Diffusing defects with generation and surface recession

An etched surface is a boundary that moves into the solid. Defects created beneath it can diffuse, and the advancing surface reaches material that was previously deeper. This section derives the steady depth profile of such defects, their total number and the position of the maximum. When the product of recession speed and generation decay length is smaller than the diffusivity, it also derives an upper bound on the remaining departure from the steady state.

1. Premises and conventions

The solid initially fills a half-space. The coordinate X is fixed in the solid and increases inward. The surface lies at X = vt, with constant recession speed v > 0. Depth below the instantaneous surface is

x = X − vt, x ≥ 0.

The density n counts mobile defects of one kind per unit volume. The premises are as follows.

(a) Defects diffuse with a constant diffusivity D > 0. They do not interact, recombine in the bulk or drift in a field.

(b) The plasma creates defects at the rate G(x) = G₀ exp(−x/b) per unit volume and time. The decay length b > 0 and the surface value G₀ > 0 are constant. The generation profile moves with the surface.

(c) The surface is a perfect sink: n = 0 at x = 0.

(d) The material far below the surface is free of these defects: n → 0 as x → ∞.

Two abbreviations are useful:

k = v/D and L = D/v = 1/k.

The length L compares diffusion with recession. The product vb has the dimension of a diffusivity, and vb = D is the same condition as b = L.

2. The balance equation in the moving frame

In coordinates fixed in the solid, Fick's law and conservation of defects give

∂n/∂t at fixed X = D ∂²n/∂X² + G.

Now regard n as a function of x and t. Since x = X − vt, the chain rule gives

∂n/∂t at fixed X = ∂n/∂t at fixed x − v ∂n/∂x,
∂²n/∂X² = ∂²n/∂x².

Substitution yields

∂n/∂t = D ∂²n/∂x² + v ∂n/∂x + G₀ exp(−x/b).   (1)

The flux relative to the surface, counted positive inward, is

J = −D ∂n/∂x − vn.   (2)

With this flux, equation (1) reads ∂n/∂t = −∂J/∂x + G. The term −vn has a negative sign because, seen from the surface, the solid moves toward x = 0.

In the steady state n depends on x alone, and a prime denotes d/dx:

Dn″ + vn′ + G₀ exp(−x/b) = 0.   (3)

3. Solution

One integration of (3) gives

Dn′ + vn = G₀b exp(−x/b) + C,   (4)

where C is a constant. Multiply by exp(kx)/D. Since k = v/D, the left side becomes a derivative:

d/dx [n exp(kx)] = (G₀b/D) exp[(k − 1/b)x] + (C/D) exp(kx).

Integrate from 0 to x, use n(0) = 0 and multiply by exp(−kx). The result is

n(x) = (G₀b/D) ∫₀ˣ exp[−k(x − s)] exp(−s/b) ds + (C/v)[1 − exp(−kx)].   (5)

The condition deep in the solid fixes C. Let m be the smaller of k and 1/b. For 0 ≤ s ≤ x,

k(x − s) + s/b ≥ m(x − s) + ms = mx.

The integral in (5) therefore lies between 0 and x exp(−mx), and it vanishes as x → ∞. The last term of (5) tends to C/v. Premise (d) requires C = 0, so

n(x) = (G₀b/D) ∫₀ˣ exp[−k(x − s)] exp(−s/b) ds.   (6)

This form covers every positive v, b and D, including vb = D. Its integrand is positive, hence n(x) > 0 for x > 0.

For vb ≠ D the integral is elementary:

∫₀ˣ exp[−k(x − s)] exp(−s/b) ds = [exp(−x/b) − exp(−kx)]/(k − 1/b).

Because k − 1/b = (vb − D)/(Db), the prefactor becomes

(G₀b/D) · Db/(vb − D) = G₀b²/(vb − D).

The steady density is therefore

n(x) = G₀b² [exp(−x/b) − exp(−vx/D)]/(vb − D), vb ≠ D.   (7)

The numerator and denominator change sign together at vb = D, in agreement with the positivity of (6).

For vb = D, k equals 1/b. The integrand in (6) is then exp(−x/b), independent of s, and

n(x) = (G₀b/D) x exp(−x/b), vb = D.   (8)

Equation (7) tends to the same expression. To see this, set vb = D(1 + ε). Then

n(x) = (G₀b²/D) exp(−x/b) [1 − exp(−εx/b)]/ε.

As ε → 0 the last quotient tends to x/b, which reproduces (8). The vanishing denominator in (7) thus marks a removable singularity of the formula, while the density remains finite.

4. Flux and total number of defects

With C = 0, equations (2) and (4) give

J(x) = −G₀b exp(−x/b).   (9)

The magnitude of this flux equals the generation rate below depth x, because

∫ₓ^∞ G₀ exp(−s/b) ds = G₀b exp(−x/b).

At the surface n = 0, so the recession term in (2) vanishes there. The flux into the sink is diffusive:

Dn′(0) = G₀b.   (10)

This equals the total generation rate per unit area. In the steady state the surface removes defects at the rate at which the plasma creates them, whatever the values of v and D.

The total number of defects per unit area is N = ∫₀^∞ n dx. Integrate (4), with C = 0, over all depths. The derivative contributes D[n(∞) − n(0)] = 0, leaving

vN = G₀b², hence N = G₀b²/v.   (11)

At fixed G₀, b and v, the diffusivity changes the distribution of defects without changing their total number. The ratio of content to throughput is

N/(G₀b) = b/v.

This defines a mean residence time, equal to the time in which the surface advances by b.

The mean depth follows in the same way. Multiply (4) by x and integrate. Since xn vanishes at both limits, ∫₀^∞ xn′ dx = −N. Therefore

−DN + v ∫₀^∞ xn dx = G₀b³.

Division by vN, with N from (11), gives

⟨x⟩ = (1/N) ∫₀^∞ xn dx = b + D/v = b + L.   (12)

Diffusion thus adds the length D/v to the mean generation depth b.

5. Shape and maximum

Since vb − D = v(b − L), equation (7) can be written as

n(x) = N [exp(−x/b) − exp(−x/L)]/(b − L), b ≠ L.   (13)

Exchanging b and L changes the signs of both numerator and denominator and leaves the quotient unchanged. The normalized profile n/N is therefore symmetric in the two lengths. A fit to this normalized profile can determine the pair of lengths, but it cannot decide which of them belongs to generation and which to diffusion with recession.

The condition n′ = 0 applied to (13) reads

exp(−x/b)/b = exp(−x/L)/L.

Taking logarithms gives one solution,

xₘ = bL ln(b/L)/(b − L), b ≠ L.   (14)

It is positive because ln(b/L) and b − L have the same sign. The density is positive between its zero at the surface and its zero limit at infinity, so this stationary point is the maximum. Setting n′ = 0 in (4) gives the maximum density directly:

nₘ = (G₀b/v) exp(−xₘ/b).   (15)

For b = L, differentiation of (8) gives xₘ = b, and (15) remains valid.

The maximum also separates two directions of diffusion. At x < xₘ the slope is positive and diffusion carries defects toward the surface. At x > xₘ the slope is negative and diffusion carries them inward. The recession term in (2) then exceeds the inward diffusive flux, since the total flux (9) points toward the surface at every depth.

The number of defects deeper than a chosen depth d follows by integrating (13) from d to infinity. As a fraction of N it is

F(d) = [b exp(−d/b) − L exp(−d/L)]/(b − L), b ≠ L.   (16)

6. Slow recession and slow diffusion

At fixed x, b and D, let v tend to zero. Equation (7) gives

n(x) → n₀(x) = (G₀b²/D)[1 − exp(−x/b)].   (17)

This profile rises to the plateau G₀b²/D. For every v > 0, by contrast, n tends to zero at sufficiently great depth. The two limits v → 0 and x → ∞ therefore do not commute. Equation (11) shows the same distinction: N grows without bound as v → 0, because the near-plateau region extends ever deeper.

Equation (6) also gives an ordering. At fixed D and x > 0, an increase in v increases k and reduces the integrand at every s < x. Faster recession therefore lowers the steady density at every positive depth, provided that G₀ and b remain fixed. In particular, n(x) < n₀(x) for v > 0 and x > 0.

In the opposite limit D → 0, at fixed x > 0 and v > 0, equation (7) becomes

n(x) → (G₀b/v) exp(−x/b).   (18)

This is the defect density accumulated in a fixed element of the solid as the generation profile moves toward it. The boundary value n(0) = 0 persists for every D > 0. The term exp(−x/L) in (13) connects it to (18) over the length L, which shrinks to zero with D.

7. Approach to the steady state

Let generation and recession start at t = 0 in a defect-free solid. Write nₛ(x) for the steady profile and define the shortfall

u(x,t) = nₛ(x) − n(x,t).

Subtraction of (1) from the steady equation removes the generation term:

∂u/∂t = D ∂²u/∂x² + v ∂u/∂x,
u(0,t) = 0, u(x,0) = nₛ(x).

Set

u(x,t) = exp[−vx/(2D) − v²t/(4D)] w(x,t).   (19)

Differentiation gives, apart from the common exponential factor,

D ∂²u/∂x² + v ∂u/∂x → D ∂²w/∂x² − v²w/(4D),
∂u/∂t → ∂w/∂t − v²w/(4D).

The terms in w cancel, leaving ∂w/∂t = D ∂²w/∂x², with w(0,t) = 0.

Consider the case vb < D and define A = G₀b²/(D − vb). The initial value is

w₀(s) = A{exp[−s/(2L)] − exp[−(1/b − 1/(2L))s]}.   (20)

Since b < L, the second exponential decays faster than the first. Hence 0 ≤ w₀ ≤ A. With the diffusion kernel

K(z,t) = exp[−z²/(4Dt)]/√(4πDt),

the method of images gives the bounded solution

w(x,t) = ∫₀^∞ w₀(s)[K(x − s,t) − K(x + s,t)] ds.   (21)

The bracket vanishes at x = 0, as required. For positive x and s it is nonnegative, because |x − s| ≤ x + s. The integral of K(x − s,t) over positive s is at most 1. Consequently 0 ≤ w ≤ A, and

0 ≤ nₛ(x) − n(x,t) ≤ A exp[−vx/(2D) − v²t/(4D)], vb < D.   (22)

The density approaches its steady value from below. The exponential in the bound has the time constant 4D/v² = 4L/v, during which the surface recedes by 4L.

8. Illustration: a silicon germanium layer during slow chlorine overetch

Consider a model silicon germanium layer, initially 100 nm thick and free of mobile defects. A chlorine overetch removes it at v = 0.2 nm/s for 300 s. The assumed defect parameters are D = 0.5 nm²/s, b = 1.5 nm and G₀ = 10¹⁸ cm⁻³ s⁻¹. The layer is represented by the half-space of the derivation. The resulting densities belong to this model.

The two terms in the denominator of (7) are

vb = 0.300 nm²/s and D = 0.5 nm²/s.

Thus vb < D, and diffusion with recession sets the longer decay length:

L = D/v = 2.50 nm.

Equation (14) places the maximum at

xₘ = 1.92 nm,

and equation (15) gives

nₘ = 2.09 × 10¹⁸ cm⁻³.

The total content from (11) is N = 1.12 × 10¹² cm⁻², with mean depth ⟨x⟩ = 4 nm. The flux into the surface is G₀b = 1.50 × 10¹¹ cm⁻² s⁻¹, and the mean residence time is b/v = 7.50 s.

Equations (7) and (17) give the following densities with recession and in the limit of a stationary surface.

Depth (nm) | n with recession (cm⁻³) | n₀ without recession (cm⁻³)
1 | 1.77 × 10¹⁸ | 2.19 × 10¹⁸
5 | 1.12 × 10¹⁸ | 4.34 × 10¹⁸
10 | 1.92 × 10¹⁷ | 4.49 × 10¹⁸

The stationary-surface profile continues to rise toward its plateau, while the profile with recession falls beyond xₘ.

The ordering derived in section 6, by which faster recession lowers the steady density at every positive depth, is plotted for the stationary-surface limit and for v = 0.05 and 0.2 nm/s, with D = 0.5 nm²/s, b = 1.5 nm and G₀ = 10¹⁸ cm⁻³ s⁻¹ held fixed. All three curves leave the surface with the same slope, as (10) requires. The stationary-surface profile then approaches its plateau, while each profile with recession passes through a maximum and decays, and the slower recession gives the higher and deeper maximum.

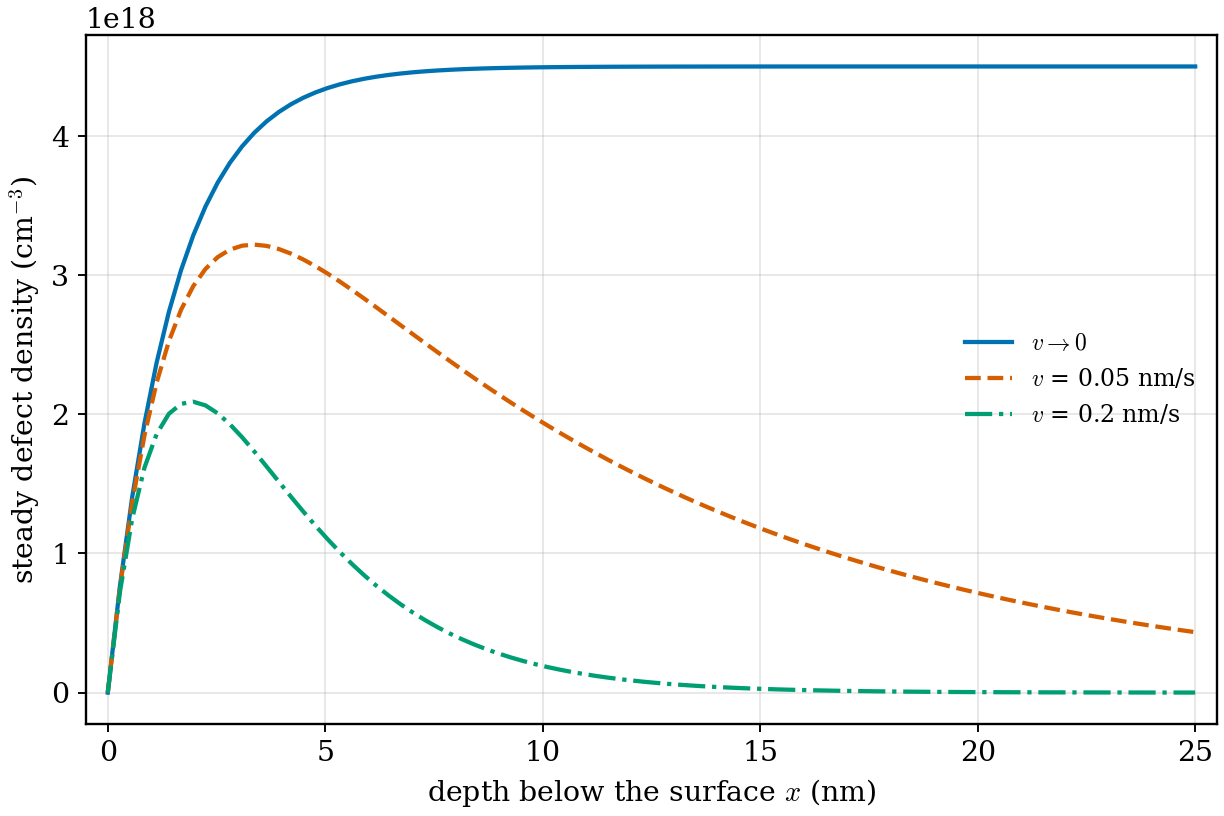

The duration can be checked against section 7. The time constant is 4D/v² = 50 s. At depth xₘ and at the end of the overetch, the bound (22) limits the shortfall to a fraction 0.0091 of nₘ. Evaluation of (19) to (21) gives the fraction 4.3 × 10⁻⁵. The steady value at the maximum is therefore reached within one percent in this half-space model.

The overetch removes 60 nm and leaves 40 nm. By (16), a fraction 2.8 × 10⁻⁷ of the steady half-space content lies deeper than this remaining thickness. For the stated parameters, the peak density at the end of the overetch is thus nₘ = 2.09 × 10¹⁸ cm⁻³ to within the calculated shortfall, at a depth of 1.92 nm below the receding surface.